# Slowest time constant of single-ended and double-ended word lines

A word line has length $\ell$, total resistance $R$ and total capacitance $C$. How much faster does it settle when it is driven from both ends instead of one? Cover the text below each **Predict** prompt and answer before you read on.

## Premises and conventions

- Resistance and capacitance are spread uniformly along the line and do not depend on voltage. The capacitance goes to conductors at fixed potential. Inductance and leakage are left out.
- The line starts at zero voltage. At $t=0$ an ideal driver, with no source resistance, steps its end to $V_0$ and holds it there.
- *Single-ended*: the driver sits at $x=0$ and the end $x=\ell$ is open.
- *Double-ended*: identical ideal drivers at $x=0$ and $x=\ell$ step at the same instant.
- A *time constant* is the time in which a decaying mode falls by the factor $1/e$. The *half-level delay* of a point is the time from the step until that point reaches $V_0/2$. The *slowest point* is the one that reaches $V_0/2$ last.

## Step 1: the line equation

Let $i(x,t)$ be the current towards increasing $x$. Ohm's law over a short piece, and conservation of charge on it, give

$$
i=-\frac{\ell}{R}\frac{\partial v}{\partial x},\qquad \frac{C}{\ell}\frac{\partial v}{\partial t}=-\frac{\partial i}{\partial x}.
$$

Inserting the first into the second,

$$
\frac{\partial v}{\partial t}=\frac{\ell^2}{RC}\frac{\partial^2 v}{\partial x^2}.
$$

**Predict:** which scaled variables remove every parameter?

Take $\xi=x/\ell$, $\tau=t/(RC)$ and $u=v/V_0$. Then

$$
u_\tau=u_{\xi\xi},
$$

where subscripts denote partial derivatives. Every time in the problem is therefore a pure number times $RC$.

## Step 2: the modes of the single-ended line

The driver fixes $u(0,\tau)=1$. No current leaves the open end, so $u_\xi(1,\tau)=0$. Write $u=1-w$, where $w$ is the part still missing. It obeys

$$
w_\tau=w_{\xi\xi},\quad w(0,\tau)=0,\quad w_\xi(1,\tau)=0,\quad w(\xi,0)=1 .
$$

Try $w=X(\xi)e^{-\lambda\tau}$, which requires $X''=-\lambda X$. Multiply by $X$ and integrate by parts. The boundary terms vanish, leaving

$$
\lambda\int_0^1X^2\,d\xi=\int_0^1X'^2\,d\xi .
$$

The right side is positive, because it could vanish only for a constant $X$, and $X(0)=0$ would make that constant zero. So $\lambda=\mu^2$ with $\mu>0$.

**Predict:** which values of $\mu$ fit both ends?

The condition at $\xi=0$ selects $X=\sin\mu\xi$. The condition at $\xi=1$ then demands $\cos\mu=0$, so

$$
\mu_n=\left(n+\tfrac12\right)\pi,\qquad n=0,1,2,\dots
$$

Mode $n$ has time constant $RC/\mu_n^2$. The largest belongs to $n=0$:

$$
\boxed{T_1=\frac{4RC}{\pi^2}}
$$

The factor $4/\pi^2$ is 0.4053.

## Step 3: the full step response

By the Sturm–Liouville theorem these sines are orthogonal and complete on $0\le\xi\le1$. The initial value $w=1$ therefore has the coefficients

$$
b_n=\frac{\int_0^1\sin\mu_n\xi\,d\xi}{\int_0^1\sin^2\mu_n\xi\,d\xi}=\frac{1/\mu_n}{1/2}=\frac{2}{\mu_n},
$$

and the response is

$$
u(\xi,\tau)=1-\sum_{n=0}^{\infty}\frac{2}{\mu_n}\sin(\mu_n\xi)\,e^{-\mu_n^2\tau}.
$$

The weight of the slowest mode is proportional to $\sin(\pi\xi/2)$, which is positive for $0<\xi\le1$. Every point away from the driver thus has the same slowest time constant $T_1$.

## Step 4: which point is slowest?

**Predict:** does the voltage fall steadily from the driver to the open end at every instant?

For $\tau>0$ the exponentials allow differentiation term by term:

$$
u_\xi=-2\sum_{n=0}^{\infty}\cos(\mu_n\xi)\,e^{-\mu_n^2\tau}.
$$

With $q=e^{-\pi^2\tau}$, Jacobi's triple product turns this sum into

$$
u_\xi=-2q^{1/4}\cos\frac{\pi\xi}{2}\;P(\xi),
$$

$$
P(\xi)=\prod_{k=1}^{\infty}\left(1-q^{2k}\right)\left(1+2q^{2k}\cos\pi\xi+q^{4k}\right).
$$

Since $\cos\pi\xi\ge-1$, the last bracket is at least $(1-q^{2k})^2>0$. So $P>0$, and $u_\xi<0$ for $0\le\xi<1$. The voltage does fall steadily, and the open end is lowest at every instant.

Now differentiate once more and set $\xi=1$. The cosine vanishes there, so only the term with its derivative survives:

$$
u_\tau(1,\tau)=u_{\xi\xi}(1,\tau)=\pi q^{1/4}P(1)>0 .
$$

The open end rises steadily from 0 to 1 and crosses $1/2$ once, at a scaled time $\eta$. At that instant every other point is already above $1/2$. The open end is the slowest point.

## Step 5: the half-level delay

At $\xi=1$, $\sin\mu_n=(-1)^n$. The crossing condition $u(1,\eta)=1/2$ becomes

$$
\frac{4}{\pi}\sum_{n=0}^{\infty}\frac{(-1)^n}{2n+1}\,e^{-(2n+1)^2\pi^2\eta/4}=\frac12 .
$$

**Predict:** what do you get from the first term alone, and is the result too early or too late?

The first term alone gives

$$
\eta_0=\frac{4}{\pi^2}\ln\frac{8}{\pi}.
$$

The terms alternate in sign and shrink, so the full sum is smaller than its first term. At $\eta_0$ the missing voltage is therefore already below one half, and $\eta_0$ is too late.

In numbers, $\eta_0$ is 0.37882, and the root of the full equation is $\eta$ = 0.37875. The far-end half-level delay is

$$
\boxed{D_1=\eta\,RC}
$$

## Step 6: drive both ends

**Predict:** how much current crosses the middle of the line?

First, the response is unique. The difference $d$ of two solutions with the same drive and the same start vanishes at both ends and at $\tau=0$. It obeys

$$
\frac{d}{d\tau}\int_0^1\frac{d^2}{2}\,d\xi=-\int_0^1 d_\xi^2\,d\xi\le0 ,
$$

where the $d$ inside the integrands is the difference. An integral that starts at zero, cannot grow and cannot be negative stays zero, so the two solutions agree.

Now reflect the double-ended line about its middle. The drive and the starting state are unchanged, so by uniqueness the response is unchanged too. A smooth profile that is symmetric about $x=\ell/2$ has zero slope there. No current crosses the middle, which is precisely the condition at an open end.

Each half is therefore a single-ended line with resistance $R/2$ and capacitance $C/2$. Its product is

$$
\frac R2\cdot\frac C2=\frac{RC}{4}.
$$

By Step 1 every time scales with this product. Steps 2 to 5 apply to each half without change, with the midpoint in the role of the open end:

$$
\boxed{T_2=\frac{RC}{\pi^2}=\frac{T_1}{4},\qquad D_2=\frac{\eta\,RC}{4}=\frac{D_1}{4}}
$$

The factor of four is exact under the stated premises. It compares the slowest point of one arrangement, the far end, with the slowest point of the other, the midpoint.

Step 6 is illustrated by the voltage at these two slowest points, plotted against the scaled time $t/(RC)$, with $R$ and $C$ those of the whole line in both cases. The midpoint of the double-ended line crosses the half level at 0.0947, the far end of the single-ended line at 0.379. The two curves have the same shape, with the time axis stretched by a factor of four.

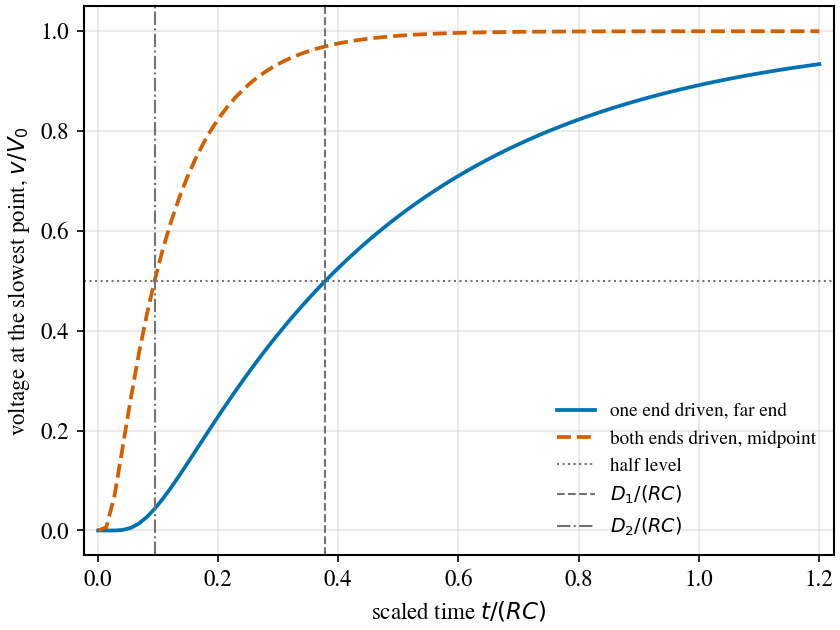

**Check by a second route.** With both ends held, the modes of the whole line are $\sin n\pi\xi$ with $n=1,2,\dots$ and time constants $RC/(n^2\pi^2)$. The largest is $RC/\pi^2$, in agreement with $T_2$. The modes with even $n$ are antisymmetric about the middle, so the symmetric step does not excite them.

## Step 7: a tungsten silicide word line

Consider a model of a tungsten silicide word line in an older DRAM. It is 1 mm long and 0.5 µm wide. Its sheet resistance is an assumed 8 Ω per square. Its capacitance per length, with the cell gates included, is an assumed 0.4 fF/µm.

The number of squares is length over width, so

$$
R=R_\square\frac{\ell}{W},\qquad C=c_\ell\,\ell ,
$$

where $R_\square$ is the sheet resistance, $W$ the width and $c_\ell$ the capacitance per length. This gives $R$ = 16 kΩ, $C$ = 0.400 pF and $RC$ = 6.40 ns.

**Predict:** estimate the two delays before you look at the table.

| Drive | Slowest point | Slowest time constant (ns) | Half-level delay there (ns) |
|---|---|---|---|
| One end | far end | 2.59 | 2.42 |
| Both ends | midpoint | 0.648 | 0.606 |

For this model line, the second driver brings the last point to half level 1.82 ns earlier.